# Cell-size error of the viscosity in direct-simulation Monte Carlo

Direct-simulation Monte Carlo (DSMC) represents a dilute gas by particles that fly freely and collide with partners drawn at random from the same cell of a spatial grid. The two partners need not be at the same place, so a collision moves momentum across a distance that neither particle has travelled. This transfer adds to the viscosity of the simulated gas. We derive the addition from the kinetic equation of the algorithm, obtain its leading term for small cells, and show that this term is also an upper bound for cells of any width.

## 1. Premises and notation

The derivation rests on five premises.

1. **Gas.** The molecules are hard spheres of mass $m$ and diameter $d$, with total cross-section $\sigma=\pi d^2$ and no internal degrees of freedom. The gas is unbounded and no external force acts.
2. **Grid.** Space is divided into fixed rectangular cells of width $D$ along $y$. The state of the gas is independent of $x$ and $z$.
3. **Collisions.** Each simulation particle stands for $W$ molecules. In a time step $\Delta t$, each pair of particles in a cell of volume $V$ collides with probability $W\sigma g\,\Delta t/V$, where $g$ is the relative speed, wherever in the cell the two particles lie. A collision leaves both positions unchanged, conserves the centre-of-mass velocity and $g$, and gives the relative velocity a new direction drawn uniformly from the unit sphere.
4. **Limits.** The time step tends to zero and the number of particles per cell tends to infinity. The velocities of two particles about to collide are statistically independent (molecular chaos).
5. **Flow.** The gas is in steady shear flow along $x$, with a uniform mean velocity gradient $\gamma$ along $y$. The flow is treated to first order in $\gamma$ about equilibrium at number density $n$ and temperature $T$.

We write $\rho=nm$ for the mass density, $\theta=k_BT/m$ for the equilibrium variance of one velocity component, and $p=\rho\theta$ for the pressure. The normalised Maxwell distribution is

$$M(\mathbf v)=(2\pi\theta)^{-3/2}\exp\left(-\frac{v^2}{2\theta}\right).$$

For a pair with velocities $\mathbf v$ and $\mathbf v_1$, let $\mathbf G=(\mathbf v+\mathbf v_1)/2$ and $\mathbf g=\mathbf v-\mathbf v_1=g\,\mathbf e$, with $\mathbf e$ a unit vector. Primes mark values after a collision. Premise 3 then reads

$$\mathbf v=\mathbf G+\tfrac12 g\,\mathbf e,\quad \mathbf v_1=\mathbf G-\tfrac12 g\,\mathbf e,\quad \mathbf v'=\mathbf G+\tfrac12 g\,\mathbf e',\quad \mathbf v_1'=\mathbf G-\tfrac12 g\,\mathbf e'. \tag{1}$$

Angle brackets denote an average over two independent Maxwellian velocities and over the new direction $\mathbf e'$. In this average $\mathbf G$, $g$, $\mathbf e$ and $\mathbf e'$ are independent, both directions are uniform on the sphere, and each component of $\mathbf g$ is Gaussian with variance $2\theta$. The moments of the relative speed are therefore

$$\langle g^q\rangle=\frac{4\pi}{(4\pi\theta)^{3/2}}\int_0^\infty g^{q+2}e^{-g^2/4\theta}\,dg=\frac{2}{\sqrt\pi}\,(4\theta)^{q/2}\,\Gamma\left(\frac{q+3}{2}\right),$$

and the three that we need are

$$\langle g\rangle=4\sqrt{\theta/\pi},\qquad \langle g^3\rangle=8\theta\langle g\rangle,\qquad \langle g^5\rangle=96\,\theta^2\langle g\rangle. \tag{2}$$

The mean collision frequency of a molecule is $\nu=n\sigma\langle g\rangle$. We define the mean free path as the mean speed $\bar c=\sqrt{8\theta/\pi}$ divided by this frequency:

$$\lambda=\frac{\bar c}{\nu}=\frac{1}{\sqrt2\,\pi d^2n},\qquad \nu^2=\frac{8\theta}{\pi\lambda^2}. \tag{3}$$

## 2. The kinetic equation of the algorithm

Let $f(y,\mathbf v)$ be the number of molecules per unit volume of position and velocity space. A bar over a function of $y$ denotes its average over the cell that contains $y$. A cell holds $V\bar f(\mathbf v_1)\,d^3v_1/W$ simulation particles with velocities in $d^3v_1$. Multiplying this number by the pair probability of premise 3 and dividing by $\Delta t$ shows that a particle of velocity $\mathbf v$ collides with such partners at the rate $\sigma g\,\bar f(\mathbf v_1)\,d^3v_1$. Both $W$ and $V$ have dropped out.

The loss of particles from velocity $\mathbf v$ at height $y$ is thus proportional to $f(y,\mathbf v)\bar f(\mathbf v_1)$. The gain comes from the inverse collisions, in which a particle at $y$ with velocity $\mathbf v'$ meets a partner of velocity $\mathbf v_1'$ anywhere in the cell. These have the same rate coefficient, because inverting a collision merely exchanges $\mathbf e$ and $\mathbf e'$ in (1). For $\Delta t\to0$, free flight and collisions act simultaneously, and the steady state obeys

$$v_y\frac{\partial f}{\partial y}=\sigma\int d^3v_1\int\frac{d\Omega'}{4\pi}\,g\left[f(y,\mathbf v')\,\bar f(\mathbf v_1')-f(y,\mathbf v)\,\bar f(\mathbf v_1)\right], \tag{4}$$

where $d\Omega'$ is the element of solid angle of $\mathbf e'$. Replacing $\bar f$ by the local $f$ gives the Boltzmann equation for hard spheres. The whole effect of the grid lies in the cell average that describes the partner.

The uniform distribution $nM$ solves (4), since conservation of energy gives $M(\mathbf v')M(\mathbf v_1')=M(\mathbf v)M(\mathbf v_1)$. We put $f=nM(1+h)$ and keep the terms linear in $h$. For any function $a$ of velocity, abbreviate its values at $\mathbf v_1$, $\mathbf v'$ and $\mathbf v_1'$ by $a_1$, $a'$ and $a_1'$. The square bracket in (4) becomes $-n^2MM_1\,(h-h'+\bar h_1-\bar h_1')$, and the last factor can be regrouped as

$$h-h'+\bar h_1-\bar h_1'=\left(\bar h+\bar h_1-\bar h'-\bar h_1'\right)+(h-\bar h)-(h-\bar h)'.$$

The two groups define two linear operators,

$$\begin{aligned}La&=n\sigma\int d^3v_1\,M_1\,g\int\frac{d\Omega'}{4\pi}\,(a+a_1-a'-a_1'),\\ Aa&=n\sigma\int d^3v_1\,M_1\,g\int\frac{d\Omega'}{4\pi}\,(a-a'),\end{aligned} \tag{5}$$

in terms of which the linearised equation is

$$v_y\frac{\partial h}{\partial y}=-L\bar h-A\,(h-\bar h). \tag{6}$$

Here $L$ is the linearised Boltzmann operator, and it acts on the cell average. The departure from the cell average is acted on by $A$, which describes a particle colliding with a background in equilibrium.

## 3. Properties of the two operators

Define the scalar product $(a,b)=\int M\,a^*b\,d^3v$ and the norm $\|a\|=(a,a)^{1/2}$. The weight $g$ and the average $\langle\cdots\rangle$ are unchanged when $\mathbf e$ and $\mathbf e'$ are exchanged, and also when the two particles are exchanged. Averaging $(a,Ab)$ over the first exchange, and $(a,Lb)$ over both, gives

$$\begin{aligned}(a,Ab)&=\tfrac12\,n\sigma\left\langle g\,(a-a')^*(b-b')\right\rangle,\\ (a,Lb)&=\tfrac14\,n\sigma\left\langle g\,(a+a_1-a'-a_1')^*(b+b_1-b'-b_1')\right\rangle.\end{aligned} \tag{7}$$

Both operators are therefore symmetric and non-negative. The null space of $L$ consists of the collision invariants, which are the combinations of $1$, $\mathbf v$ and $v^2$. The null space of $A$ consists of the constants. In particular $Lv_x=0$, because a pair conserves its momentum, whereas $Av_x\neq0$, because one member of the pair does not.

For hard spheres, the Hilbert–Grad decomposition expresses each operator as multiplication by a speed-dependent collision frequency, bounded below by a positive constant, minus a compact operator. By Weyl's theorem on compact perturbations, zero is then an isolated eigenvalue of each. It follows that $L$ can be inverted on functions orthogonal to the collision invariants. It also follows that there is a pure number $\mu>0$ such that

$$\|a\|_A^2\equiv(a,Aa)\ge\mu\nu\,\|a\|^2 \tag{8}$$

for every $a$ orthogonal to the constants, which includes every function odd in $v_x$. On these functions $\|a\|_A$ is a norm, and the Cauchy–Schwarz inequality gives $|(a,Ab)|\le\|a\|_A\|b\|_A$.

## 4. Uniform shear on a fixed grid

To first order the flow velocity is $u(y)=(v_x,h)$. Since $(v_x,v_x)=\theta$, the perturbation $h=Uv_x/\theta$ describes a uniform translation at velocity $U$, and it solves (6) because $Lv_x=0$. The grid is invariant under a shift by $D$. We therefore give premise 5 the following meaning: a shift by one cell adds a translation at velocity $\gamma D$, so that $u(y+D)-u(y)=\gamma D$. Equivalently,

$$h(y,\mathbf v)=\frac{\gamma\,y\,v_x}{\theta}+\phi(y,\mathbf v),\qquad \phi(y+D,\mathbf v)=\phi(y,\mathbf v). \tag{9}$$

Particles cross the cell faces in free flight, so $\phi$ is continuous there for $v_y\ne0$. Equation (6) is invariant under the reflection $v_x\to-v_x$, and the term in $\gamma$ is odd under it. The even part of $\phi$ is neither driven by the shear nor able to carry $x$ momentum, and we set it to zero.

It suffices to treat the cell $-D/2<y<D/2$, in which

$$\bar y=0,\qquad \overline{y^2}=\frac1D\int_{-D/2}^{D/2}y^2\,dy=\frac{D^2}{12}.$$

Write $\phi=\bar\phi+\psi$, where $\psi$ has zero cell average. Then $\bar h=\bar\phi$ and $h-\bar h=\gamma yv_x/\theta+\psi$, and (6) becomes

$$\frac{\gamma}{\theta}v_xv_y+v_y\frac{\partial\psi}{\partial y}=-L\bar\phi-\frac{\gamma y}{\theta}Av_x-A\psi.$$

Now average over the cell. The derivative term vanishes because $\psi$ takes the same value on the two faces, and the last two terms vanish because $\bar y=0$ and $\bar\psi=0$. What remains is

$$L\bar\phi=-\frac{\gamma}{\theta}\,v_xv_y. \tag{10}$$

Subtracting this average from the full equation leaves

$$v_y\frac{\partial\psi}{\partial y}+A\psi=-\frac{\gamma y}{\theta}\,Av_x. \tag{11}$$

The problem has separated into an equation for the cell average, which does not contain $D$, and an equation for the variation inside a cell. No expansion in $D$ has been made.

## 5. The momentum flux and the simulated viscosity

Free flight carries $x$ momentum in the direction of increasing $y$ with the flux $P_{\rm k}(y)=\rho\,(v_xv_y,h)$. To find its balance, take the scalar product of (6) with $\rho v_x$. The term in $L$ drops out, since $L$ is symmetric and $Lv_x=0$, and we obtain

$$\frac{dP_{\rm k}}{dy}=F(y),\qquad F(y)=-\rho\left(v_x,A(h-\bar h)\right). \tag{12}$$

The quantity $F$ is the momentum that collisions deliver per unit volume and time at height $y$. Its cell average is zero, because that of $h-\bar h$ is zero: collisions redistribute momentum within a cell and conserve the total.

The momentum that collisions remove from the part of the cell below $y$ reappears in the part above $y$. They therefore carry across that plane the flux

$$P_{\rm c}(y)=-\int_{-D/2}^{y}F(s)\,ds,$$

which vanishes on both faces. By (12), the total flux $P=P_{\rm k}+P_{\rm c}$ is independent of $y$. On a cell face it equals the momentum flux carried by the particles that cross the face. We define the simulated viscosity by

$$P=-\eta_D\,\gamma.$$

Being constant, $P$ equals its own cell average. An integration by parts, in which the boundary terms vanish, gives

$$\overline{P_{\rm c}}=-\frac1D\int_{-D/2}^{D/2}y\,\frac{dP_{\rm c}}{dy}\,dy=\overline{yF}.$$

Hence $P=\rho\,(v_xv_y,\bar\phi)+\overline{yF}$. Inserting $h-\bar h=\gamma yv_x/\theta+\psi$ into $F$ splits the viscosity into three terms,

$$\eta_D=\eta_{\rm B}+\eta_{\rm c}+\eta_{\rm r}, \tag{13}$$

$$\eta_{\rm B}=-\frac{\rho}{\gamma}\,(v_xv_y,\bar\phi),\qquad \eta_{\rm c}=\frac{\rho D^2}{12\,\theta}\,(v_x,Av_x),\qquad \eta_{\rm r}=\frac{\rho}{\gamma}\,\overline{y\,(v_x,A\psi)}.$$

The first is the contribution of free flight. The second is the collisional transfer in a gas whose distribution is a Maxwellian centred on the linear profile $\gamma y$. The third is the change of that transfer caused by the response $\psi$ of the gas inside the cell. We evaluate them in turn.

## 6. Free flight: the Boltzmann viscosity

Let $S=v_xv_y$. This function is orthogonal to all collision invariants, so (10) has the solution $\bar\phi=-(\gamma/\theta)L^{-1}S$. A multiple of $v_x$ may be added to it, but this is a uniform translation and contributes nothing to the flux. Thus

$$\eta_{\rm B}=\frac{\rho}{\theta}\,(S,L^{-1}S). \tag{14}$$

Equation (10) is the Chapman–Enskog equation for shear flow, and (14) is the viscosity of the hard-sphere Boltzmann gas. The cell-averaged flux due to free flight is therefore independent of the cell width, and the error of the simulation is $\eta_{\rm c}+\eta_{\rm r}$.

The first Chapman–Enskog approximation $\eta_1$ is defined by taking $\bar\phi=-CS$ and fixing the constant $C$ from the scalar product of (10) with $S$. Since $(S,S)=\theta^2$, this gives $C=\gamma\theta/(S,LS)$ and

$$\eta_1=\frac{\rho\,\theta^3}{(S,LS)}.$$

To evaluate the denominator, use (1) to write $S+S_1=2G_xG_y+\tfrac12g^2e_xe_y$. The centre-of-mass term is conserved, so

$$S+S_1-S'-S_1'=\tfrac12\,g^2\,(e_xe_y-e_x'e_y').$$

On the unit sphere $e_xe_y$ has mean zero and mean square $1/15$. The two directions are independent, so the mean square of the last bracket is $2/15$. Equations (7) and (2) then give

$$(S,LS)=\frac14\cdot\frac14\cdot\frac{2}{15}\,n\sigma\langle g^5\rangle=\frac{n\sigma\langle g^5\rangle}{120}=\frac45\,\nu\theta^2,$$

and therefore

$$\eta_1=\frac{5\rho\theta}{4\nu}=\frac{5}{16\,d^2}\sqrt{\frac{mk_BT}{\pi}}. \tag{15}$$

The Cauchy–Schwarz inequality for the non-negative form $(a,Lb)$, applied to $a=S$ and $b=L^{-1}S$, reads $(S,S)^2\le(S,LS)\,(S,L^{-1}S)$. Multiplying it by $\rho/[\theta\,(S,LS)]$ shows that

$$\eta_1\le\eta_{\rm B}. \tag{16}$$

## 7. Collisional transfer across the cell

By (1), a collision changes the $x$ velocity of a particle by $v_x'-v_x=\tfrac12g\,(e_x'-e_x)$. Each direction cosine has mean zero and mean square $1/3$, so the mean square of $e_x'-e_x$ is $2/3$. Equations (7) and (2) give

$$(v_x,Av_x)=\frac12\cdot\frac14\cdot\frac23\,n\sigma\langle g^3\rangle=\frac{n\sigma\langle g^3\rangle}{12}=\frac23\,\nu\theta. \tag{17}$$

Substitution in (13) yields

$$\eta_{\rm c}=\frac{\rho\,\nu D^2}{18}. \tag{18}$$

The corresponding part of the force density is $F=-\tfrac23\rho\nu\gamma y$. For $\gamma>0$ it slows the faster gas in the upper half of the cell and accelerates the slower gas in the lower half. The flux that it generates is the parabola $P_{\rm c}=-\tfrac13\rho\nu\gamma\,(D^2/4-y^2)$, whose cell average is $-\eta_{\rm c}\gamma$.

The same coefficient follows from counting collisions. Take two particles separated by $\xi=y-y_1$, each drawn from a Maxwellian centred on the linear profile. The distribution of their relative velocity is shifted by $\gamma\xi$ along $x$. To first order, the mean of $g\,g_x$ is the shift times the equilibrium mean of $\partial(g\,g_x)/\partial g_x$, that is,

$$\gamma\xi\left\langle g+\frac{g_x^2}{g}\right\rangle=\frac43\,\langle g\rangle\,\gamma\xi.$$

Averaged over the new direction, a collision gives the first particle the momentum $-mg_x/2$, which is thereby displaced through $\xi$. Collisions occur at the rate $\tfrac12n^2\sigma g$ per unit volume, where the factor $\tfrac12$ counts each pair once. Two independent positions in a cell have a mean square separation of $2\,\overline{y^2}=D^2/6$. The mean flux is the momentum displacement per unit volume and time,

$$\frac12\,n^2\sigma\cdot\left(-\frac m2\right)\cdot\frac43\,\langle g\rangle\,\gamma\cdot\frac{D^2}{6}=-\frac{\rho\nu D^2}{18}\,\gamma,$$

in agreement with (18).

## 8. The response inside the cell

The force density $F$ distorts the distribution inside each cell, and (11) governs the distortion. To establish (18) as the leading error, we must show that $\eta_{\rm r}/\eta_{\rm c}$ tends to zero with $D/\lambda$.

### Fourier decomposition

On the interval $-D/2<y<D/2$,

$$y=\sum_{j\ne0}Y_j\,e^{ik_jy},\qquad k_j=\frac{2\pi j}{D},\qquad Y_j=\frac1D\int_{-D/2}^{D/2}y\,e^{-ik_jy}\,dy=\frac{i\,(-1)^j}{k_j}.$$

Since $\sum_{j\ge1}j^{-2}=\pi^2/6$, these coefficients satisfy $\sum_{j\neq0}|Y_j|^2=D^2/12$. The function $\psi$ is periodic, is continuous across the faces and has zero mean. Its Fourier series therefore has no constant term and may be differentiated term by term. Writing

$$\psi=\frac{\gamma}{\theta}\sum_{j\ne0}Y_j\,\chi_{k_j}(\mathbf v)\,e^{ik_jy}$$

reduces (11) to one equation for each wavenumber:

$$(ikv_y+A)\,\chi_k=-Av_x. \tag{19}$$

On functions odd in $v_x$, the symmetric part of the operator on the left is bounded below by (8), so (19) has a unique solution. Complex conjugation shows that $\chi_{-k}=\chi_k^*$. Parseval's theorem, with the terms $j$ and $-j$ combined, turns the third term of (13) into

$$\eta_{\rm r}=\frac{2\rho}{\theta}\sum_{j\ge1}|Y_j|^2\,\mathrm{Re}\,(v_x,A\chi_{k_j}). \tag{20}$$

### Sign and bound

Take the scalar product of (19) with $\chi_k$. The streaming term $ik\,(\chi_k,v_y\chi_k)$ is purely imaginary, so the real part of the equation is

$$\|\chi_k\|_A^2=-\mathrm{Re}\,(v_x,A\chi_k). \tag{21}$$

By the Cauchy–Schwarz inequality the right side is at most $\|v_x\|_A\|\chi_k\|_A$. Hence $\|\chi_k\|_A\le\|v_x\|_A$, and the ratio

$$r=\frac{\|\chi_k\|_A^2}{\|v_x\|_A^2}$$

lies between 0 and 1. When velocities are measured in units of $\sqrt\theta$, the operator $A$ is $\sqrt\theta/\lambda$ times an operator free of parameters. Equation (19) then contains the single parameter $k\lambda$, so that $r=r(k\lambda)$.

Insert (21) in (20), use $|Y_j|^2=D^2/(4\pi^2j^2)$, and compare with $\eta_{\rm c}=\rho D^2\|v_x\|_A^2/(12\theta)$. The result is

$$\eta_{\rm r}=-R\,\eta_{\rm c},\qquad R=\frac{6}{\pi^2}\sum_{j\ge1}\frac{r(2\pi j\lambda/D)}{j^2}. \tag{22}$$

The weights $6/(\pi^2j^2)$ sum to one, so $0\le R\le1$. The response of the gas can reduce the collisional transfer, but it can neither increase nor reverse it.

### The limit of small cells

We now show that $r\to0$ as $k\to\infty$ at fixed $\lambda$. Let $B=Av_x$. By (5), $B$ is real, odd in $v_x$, and bounded by a polynomial in the speed. Choose $\epsilon>0$ and split $B=B_{\rm in}+B_{\rm out}$, where $B_{\rm in}$ equals $B$ for $|v_y|<\epsilon\sqrt\theta$ and vanishes elsewhere. Since $A$ is symmetric, (21) implies

$$\|\chi_k\|_A^2\le|(B_{\rm in},\chi_k)|+|(B_{\rm out},\chi_k)|.$$

The first term concerns particles that move slowly across the cell. The Cauchy–Schwarz inequality, (8) and $\|\chi_k\|_A\le\|v_x\|_A$ bound it by

$$|(B_{\rm in},\chi_k)|\le\|B_{\rm in}\|\,\|\chi_k\|\le\frac{\|B_{\rm in}\|\,\|v_x\|_A}{\sqrt{\mu\nu}}.$$

For the second term define $w=B_{\rm out}/v_y$. This function vanishes near $v_y=0$ and is bounded by a polynomial, so $\|w\|_A$ is finite by (7). The scalar product of (19) with $w$ is $ik\,(B_{\rm out},\chi_k)=-(w,A(v_x+\chi_k))$, from which

$$|(B_{\rm out},\chi_k)|\le\frac{\|w\|_A\left(\|v_x\|_A+\|\chi_k\|_A\right)}{|k|}\le\frac{2\,\|w\|_A\,\|v_x\|_A}{|k|}.$$

Adding the two bounds and dividing by $\|v_x\|_A^2$ gives

$$r\le\frac{1}{\|v_x\|_A}\left(\frac{\|B_{\rm in}\|}{\sqrt{\mu\nu}}+\frac{2\,\|w\|_A}{|k|}\right).$$

The first term in the bracket is independent of $k$ and can be made as small as we please by the choice of $\epsilon$, because $B$ is square-integrable. With $\epsilon$ then fixed, the second term vanishes as $k\to\infty$. Thus $r\to0$. Each term of the series in (22) tends to zero with $D/\lambda$ and is bounded by $1/j^2$, so the dominated convergence theorem gives

$$R\to0\qquad\text{as}\qquad D/\lambda\to0. \tag{23}$$

## 9. Result

Dividing (18) by (15) and eliminating $\nu$ with (3) gives

$$\frac{\eta_{\rm c}}{\eta_1}=\frac{\rho\nu D^2}{18}\cdot\frac{4\nu}{5\rho\theta}=\frac{2\,\nu^2D^2}{45\,\theta}=\frac{16}{45\pi}\left(\frac D\lambda\right)^2\equiv E. \tag{24}$$

Under premises 1–5, equations (13), (22) and (24) give the simulated viscosity for any cell width:

$$\eta_D=\eta_{\rm B}+\eta_1\,\frac{16}{45\pi}\left(\frac D\lambda\right)^2(1-R),\qquad 0\le R\le1. \tag{25}$$

By (23), the term in $R$ is of higher order than $(D/\lambda)^2$. To leading order in $D/\lambda$, and with the Boltzmann viscosity represented by its first Chapman–Enskog approximation, we arrive at

$$\boxed{\;\eta_D\simeq\eta_1\left[1+\frac{16}{45\pi}\left(\frac D\lambda\right)^2\right],\qquad \lambda=\frac{1}{\sqrt2\,\pi d^2n}.\;} \tag{26}$$

The leading excess $\eta_1E=\rho\nu D^2/18$ does not depend on the Chapman–Enskog approximation, since (18) was obtained without it. Relative to the full Boltzmann viscosity, the leading coefficient is $16/(45\pi)$ multiplied by $\eta_1/\eta_{\rm B}$. Combining (25) with (16) gives, for every $D/\lambda$,

$$0\le\frac{\eta_D-\eta_{\rm B}}{\eta_{\rm B}}\le E. \tag{27}$$

A sufficient condition for the relative error not to exceed a tolerance $\delta$ is therefore

$$D\le D_\delta=\lambda\sqrt{\frac{45\pi\delta}{16}}. \tag{28}$$

At fixed temperature $\lambda$ is inversely proportional to the pressure. The bound $E$ then grows as $(pD)^2$, and the width $D_\delta$ falls as $1/p$.

## 10. Illustration: argon in a sputter chamber

Consider argon as the process gas of a sputter chamber at $p$ = 1 Pa and $T$ = 300 K, simulated with cells of width $D$ = 5 mm along the velocity gradient. The atomic mass is 39.95 amu. We model the gas as hard spheres with an assumed diameter $d$ = 0.36 nm, so the following numbers are those of this model.

| Quantity | Formula | Value |
|---|---|---|
| Number density | $n=p/k_BT$ | 2.41 × 10²⁰ m⁻³ |
| Mass density | $\rho=nm$ | 1.60 × 10⁻⁵ kg m⁻³ |
| Mean free path | $\lambda=1/(\sqrt2\,\pi d^2n)$ | 7.19 mm |
| Collision frequency | $\nu=4n\sigma\sqrt{\theta/\pi}$ | 5.54 × 10⁴ s⁻¹ |
| Cell width in mean free paths | $D/\lambda$ | 0.695 |
| First Chapman–Enskog viscosity | $\eta_1=5p/(4\nu)$ | 2.26 × 10⁻⁵ Pa s |
| Leading excess | $\eta_{\rm c}=\rho\nu D^2/18$ | 1.23 × 10⁻⁶ Pa s |

The leading-order formula (26) gives a simulated viscosity of 2.38 × 10⁻⁵ Pa s, which exceeds $\eta_1$ by $E$ = 5.47 %. At this finite value of $D/\lambda$, inequality (27) guarantees that the simulated viscosity, and with it the shear stress at a given velocity gradient, lies between the Boltzmann value and a value 5.47 % above it.

For a tolerance $\delta$ of 1 %, condition (28) is met at this pressure by cells no wider than 2.14 mm. With the 5 mm cells retained, it is met at pressures up to 0.428 Pa.

How fine must the grid be to keep the viscosity error within the tolerance? The plot shows the bound $E$ against the cell width for argon at 300 K and at the two pressures 1 Pa and 0.428 Pa; on logarithmic axes both curves are straight lines of slope 2. The line for the higher pressure reaches the tolerance of 1 % at $D_\delta$ = 2.14 mm, whereas that for the lower pressure stays below it up to the 5 mm cells of the example.

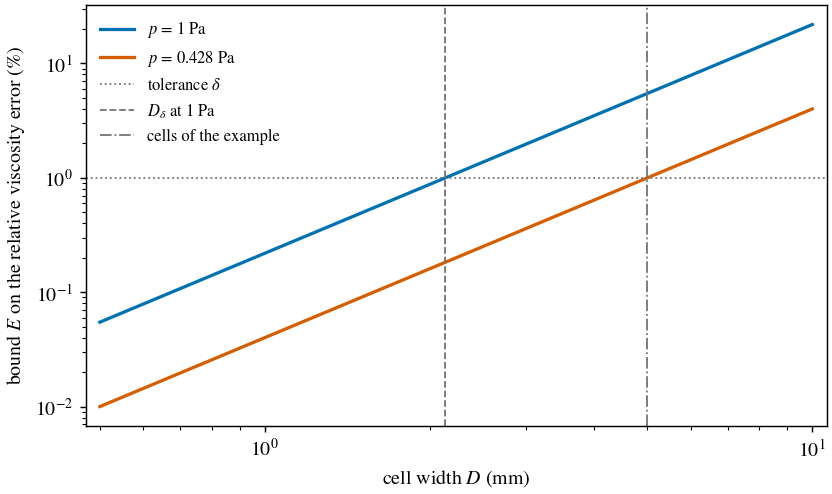

